# Dilute hydrofluoric acid with bifluoride: notes on an inverse problem

**The result annotated here.** A bath of pure hydrofluoric acid in water contains HF, $\mathrm{H^+}$, $\mathrm{F^-}$ and bifluoride $\mathrm{HF_2^-}$. Write

$$x=[\mathrm{HF}],\quad h=[\mathrm{H^+}],\quad f=[\mathrm{F^-}],\quad b=[\mathrm{HF_2^-}],$$

$$K_1=\frac{hf}{x},\qquad K_2=\frac{b}{xf}.$$

Then, at total fluoride $C$,

$$h=\sqrt{K_1x(1+K_2x)},\qquad C=x+h\,\frac{1+2K_2x}{1+K_2x}.$$

Each concentration is divided by 1 mol/L, so all symbols are pure numbers. The premises are equilibrium, ideal behaviour (activities equal concentrations), no other solutes, and a charge balance without hydroxide.

## The problem

Three baths are diluted from one stock at the same temperature, and their hydrogen-ion concentration is read. The values are made for the exercise and rounded as data are.

| Bath | $C$ | $h$ read |
|---|---|---|
| 1 | 0.001 | 0.000552 |
| 2 | 0.1 | 0.00903 |
| 3 | 0.01 | 0.00231 |

Each reading has an independent relative standard uncertainty $\sigma$ of 0.5 %, rounding included. The stock concentration has a relative standard uncertainty $\tau$ of 0.2 %, shared by all three baths.

Infer $K_1$ and $K_2$ from baths 1 and 2, with their uncertainties. Then use bath 3 as a test.

## Notes on the model

**Note 1, on "charge balance gives $h$".** A bifluoride ion carries one negative charge but two fluorine atoms. It therefore enters the two balances with different weights:

$$h=f+b,\qquad C=x+f+2b.$$

The equilibrium constants give $f=K_1x/h$ and $b=K_2xf$. The charge balance becomes $h=(K_1x/h)(1+K_2x)$, and multiplication by $h$ gives the square-root formula. The same balance gives $f=h/(1+K_2x)$. Inserted into the fluoride balance, this yields the fraction $(1+2K_2x)/(1+K_2x)$.

**Note 2, on "$x$ follows from $C$".** There is one solution for each positive $C$. As $x$ grows from zero, $h$ grows, and so does

$$\frac{1+2K_2x}{1+K_2x}=1+\frac{K_2x}{1+K_2x}.$$

The right side of the fluoride equation thus rises continuously from zero without bound and passes each value of $C$ once.

**Note 3, on the missing hydroxide.** With the ion product $K_w$ of water, the charge balance is $h=f+b+K_w/h$, so that

$$h^2-K_w=K_1x(1+K_2x).$$

The relative change of the left side is $K_w/h^2$, which is largest for the smallest $h$, that of bath 1. For an assumed $K_w$ of 10⁻¹⁴ it is 3.3 × 10⁻⁸. The inference below leaves this term out.

## Notes on the inference

**Note 4, on testing simple dissociation first.** If $K_2$ were zero, then $x=C-h$, and each bath would give the same constant

$$K_{\rm app}=\frac{h^2}{C-h}.$$

The readings give

| Bath | $K_{\rm app}$ |
|---|---|
| 1 | 6.80 × 10⁻⁴ |
| 2 | 8.96 × 10⁻⁴ |
| 3 | 6.94 × 10⁻⁴ |

The logarithms for baths 1 and 2 differ by 0.276. To judge this difference, differentiate $\ln K_{\rm app}$:

$$d\ln K_{\rm app}=\frac{2C-h}{C-h}\,d\ln h-\frac{C}{C-h}\,d\ln C.$$

The two reading errors are independent and the stock error is shared. The standard uncertainty of the difference is therefore 0.019. The difference exceeds it by more than a factor of 10, so within the stated premises a single dissociation constant does not describe both baths.

**Note 5, on eliminating the unseen HF.** The reading supplies $h$, not $x$. Multiplying the fluoride equation by $1+K_2x$ and collecting powers of $x$ gives

$$K_2x^2+p\,x-(C-h)=0,\qquad p=1+K_2(2h-C).$$

Since $C-h=x+b$ is positive, there is one positive root:

$$x=\frac{2(C-h)}{p+\sqrt{p^2+4K_2(C-h)}}.$$

This form also holds at $K_2=0$, where it returns $x=C-h$. The square-root formula, solved for $K_1$, then gives

$$K_1=\frac{h^2}{x(1+K_2x)}.$$

One bath thus yields a curve of admissible pairs $(K_2,K_1)$. Two baths yield two curves, and the constants lie at their crossing.

**Note 6, on a point where bifluoride cannot be seen.** The quadratic equation allows the denominator to be rewritten:

$$x+K_2x^2=C-h+K_2x(C-2h).$$

Hence

$$K_1=\frac{h^2}{C-h+K_2x(C-2h)},\qquad \frac{K_{\rm app}}{K_1}=1+K_2x\,\frac{C-2h}{C-h}.$$

If $h=C/2$, the term with $K_2$ vanishes and $K_1=h$, whatever the value of $K_2$. Conversely, a bath with $C=2K_1$ has $h=K_1$ for every $K_2$: inserting these values satisfies the equation, and Note 2 makes the solution unique.

Two effects cancel at this point. Bifluoride formation removes free fluoride, which promotes dissociation. It also consumes HF, which opposes it. For $h<C/2$ the first effect prevails and $K_{\rm app}>K_1$. For $h>C/2$ the second prevails and $K_{\rm app}<K_1$.

Bath 1 has $h/C$ equal to 0.552, slightly above one half. Baths 2 and 3 have 0.0903 and 0.231.

**Note 7, on whether the crossing is unique.** Differentiate the quadratic equation with respect to $K_2$ at fixed $h$ and $C$. Its derivative with respect to $x$ is

$$D=2K_2x+p=K_2x+\frac{C-h}{x}>0,$$

where the second form uses the equation itself. The two balances also give $f=2h+x-C$. Therefore

$$\frac{\partial x}{\partial K_2}=-\frac{x(x+2h-C)}{D}=-\frac{xf}{D}.$$

With $\ln K_1=2\ln h-\ln x-\ln(1+K_2x)$, the slope of a curve is

$$S=\frac{\partial\ln K_1}{\partial K_2}=\frac{-x+(1+2K_2x)f/D}{1+K_2x}.$$

Insert $xD=K_2x^2+x+K_2xf$, which follows from $C-h=x+b$. The numerator becomes $(f-x)(1+K_2x)/D$, so that

$$S=\frac{f-x}{D}=\frac{2h-C}{D}.$$

The curve of bath 1 rises because $2h_1>C_1$. The curve of bath 2 falls because $2h_2<C_2$. They cross at most once.

They do cross. At $K_2=0$ bath 2 gives the larger $K_1$, by Note 4. For bath 2 the fluoride equation gives $C-x<2h$, hence $x>C-2h>0$. As $K_2$ grows without bound, so does $K_2x$, and the formula of Note 6 sends $K_1$ to zero. The falling curve must therefore meet the rising one.

**Note 8, on the numbers.** Equating the logarithms of $K_1$ for baths 1 and 2 and finding the root in $K_2$ gives

- $K_1$ = 6.80 × 10⁻⁴
- $K_2$ = 3.98

In bath 1 the total fluoride divides as follows:

| Form | Share of fluoride in bath 1 |
|---|---|
| HF | 44.7 % |
| $\mathrm{F^-}$ | 55.1 % |
| $\mathrm{HF_2^-}$, both atoms counted | 0.20 % |

The ratio $b/f=K_2x$ is 0.0018 in this bath. Simple dissociation dominates there in the sense that less than one percent of the fluoride is bound as bifluoride.

## Notes on the errors

**Note 9, on how one reading moves its curve.** Let $\varepsilon=d\ln h$ and $\gamma=d\ln C$. The quadratic equation gives

$$\frac{\partial x}{\partial h}=-\frac{1+2K_2x}{D},\qquad \frac{\partial x}{\partial C}=\frac{1+K_2x}{D}.$$

At fixed $h$ and $K_2$,

$$\frac{\partial\ln K_1}{\partial x}=-\frac{1+2K_2x}{x(1+K_2x)}.$$

The chain rule then yields

$$d\ln K_1=A\varepsilon+B\gamma+S\,dK_2,$$

$$A=2+\frac{h(1+2K_2x)^2}{x(1+K_2x)D},\qquad B=-\frac{C(1+2K_2x)}{xD}.$$

At the solution the coefficients are

| Bath | $A$ | $B$ | $S$ |
|---|---|---|---|
| 1 | 3.24 | −2.24 | 1.04 × 10⁻⁴ |
| 2 | 2.16 | −1.40 | −0.0594 |

**Note 10, on how the crossing moves.** Both baths share $d\ln K_1$, $dK_2$ and $\gamma$. Equating their two expressions, with $\Delta=S_2-S_1$, gives

$$dK_2=\frac{A_1\varepsilon_1-A_2\varepsilon_2+(B_1-B_2)\gamma}{\Delta},$$

$$d\ln K_1=\frac{S_2A_1\varepsilon_1-S_1A_2\varepsilon_2+(S_2B_1-S_1B_2)\gamma}{\Delta}.$$

The errors are independent with zero mean, and to first order their variances add:

$$u^2(K_2)=\frac{(A_1^2+A_2^2)\sigma^2+(B_1-B_2)^2\tau^2}{\Delta^2},$$

$$u^2(\ln K_1)=\frac{(S_2^2A_1^2+S_1^2A_2^2)\sigma^2+(S_2B_1-S_1B_2)^2\tau^2}{\Delta^2}.$$

The standard uncertainty of $K_1$ is 1.7 %, or 1.1 × 10⁻⁵ in absolute terms. That of $K_2$ is 0.33, or 8.2 % of its value.

The shared terms also correlate the two results. The mean of the product $d\ln K_1\,dK_2$, divided by $u(\ln K_1)\,u(K_2)$, is −0.82. A reading of bath 1 that is too high raises the inferred $K_1$ and lowers the inferred $K_2$.

**Note 11, on why bath 1 cannot supply both constants.** Its reading fixes one curve, which is one equation for two unknowns. The curve is also nearly level. Replacing $K_2=0$ by the inferred value changes the $K_1$ obtained from bath 1 by 0.041 %, whereas the reading error alone contributes $A_1\sigma$, which is 1.6 %.

Suppose that free fluoride were also read in bath 1, with the same independent relative uncertainty $\sigma$. Then $b=h-f$ would follow from the charge balance with

$$u(b)=\sigma\sqrt{h^2+f^2}.$$

This is 3.9 × 10⁻⁶, while $b$ itself is 9.8 × 10⁻⁷. The uncertainty exceeds the quantity sought, so the difference would not separate bifluoride from zero at one standard uncertainty. Bath 2 alone also gives one curve, but with a larger $|S|$. Its crossing with the curve of bath 1, unique by Note 7, fixes both constants.

## Notes on the test

**Note 12, on predicting bath 3.** The forward equations with the inferred constants predict an $h_3$ of 0.00231, against the reading of 0.00231.

The uncertainty of the prediction must include the correlation of $K_1$ and $K_2$. Solving the differential relation of Note 9 for bath 3 gives

$$d\ln h_3=\frac{d\ln K_1-S_3\,dK_2-B_3\gamma}{A_3}.$$

Inserting Note 10 keeps each original error in one place:

$$d\ln h_3=v_1\varepsilon_1+v_2\varepsilon_2+v_0\gamma,$$

$$v_1=\frac{(S_2-S_3)A_1}{\Delta A_3},\qquad v_2=\frac{(S_3-S_1)A_2}{\Delta A_3},$$

$$v_0=\frac{1}{A_3}\left[\frac{(S_2-S_3)B_1+(S_3-S_1)B_2}{\Delta}-B_3\right].$$

The relative uncertainty of the prediction is

$$u(\ln h_3)=\sqrt{(v_1^2+v_2^2)\sigma^2+v_0^2\tau^2},$$

which is 0.64 %. Adding the variance $\sigma^2$ of the third reading gives 0.81 % for the comparison. The observed logarithmic difference is 0.059 %, within that uncertainty. Bath 3 is consistent with the two inferred constants.

The three curves of admissible pairs $(K_2,K_1)$ very nearly meet at one point, at the inferred $K_2$ of 3.98. Each curve follows from Note 5, with $C$ and the reading $h$ of its bath held fixed. The curve of bath 1 is almost level and that of bath 2 falls steeply, while the curve of bath 3, which was not used in the inference, falls gently through their crossing to within the uncertainty found above.

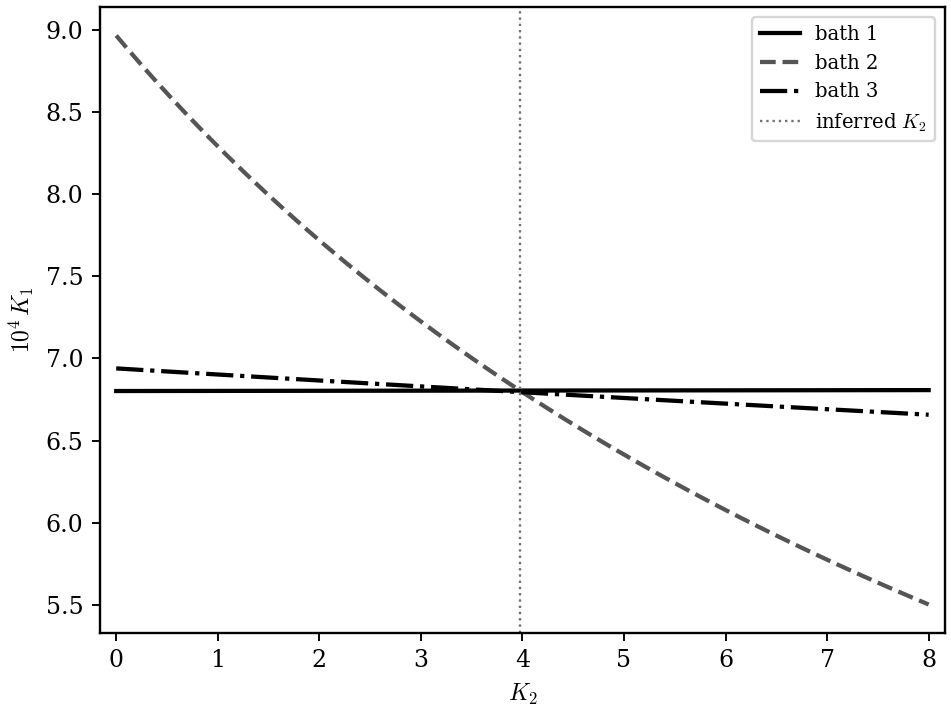

**Answer.** From the made-up readings, $K_1$ = 6.80 × 10⁻⁴ with a standard uncertainty of 1.1 × 10⁻⁵, and $K_2$ = 3.98 with a standard uncertainty of 0.33. Both refer to concentrations divided by 1 mol/L. Their correlation coefficient, taken between $\ln K_1$ and $K_2$, is −0.82.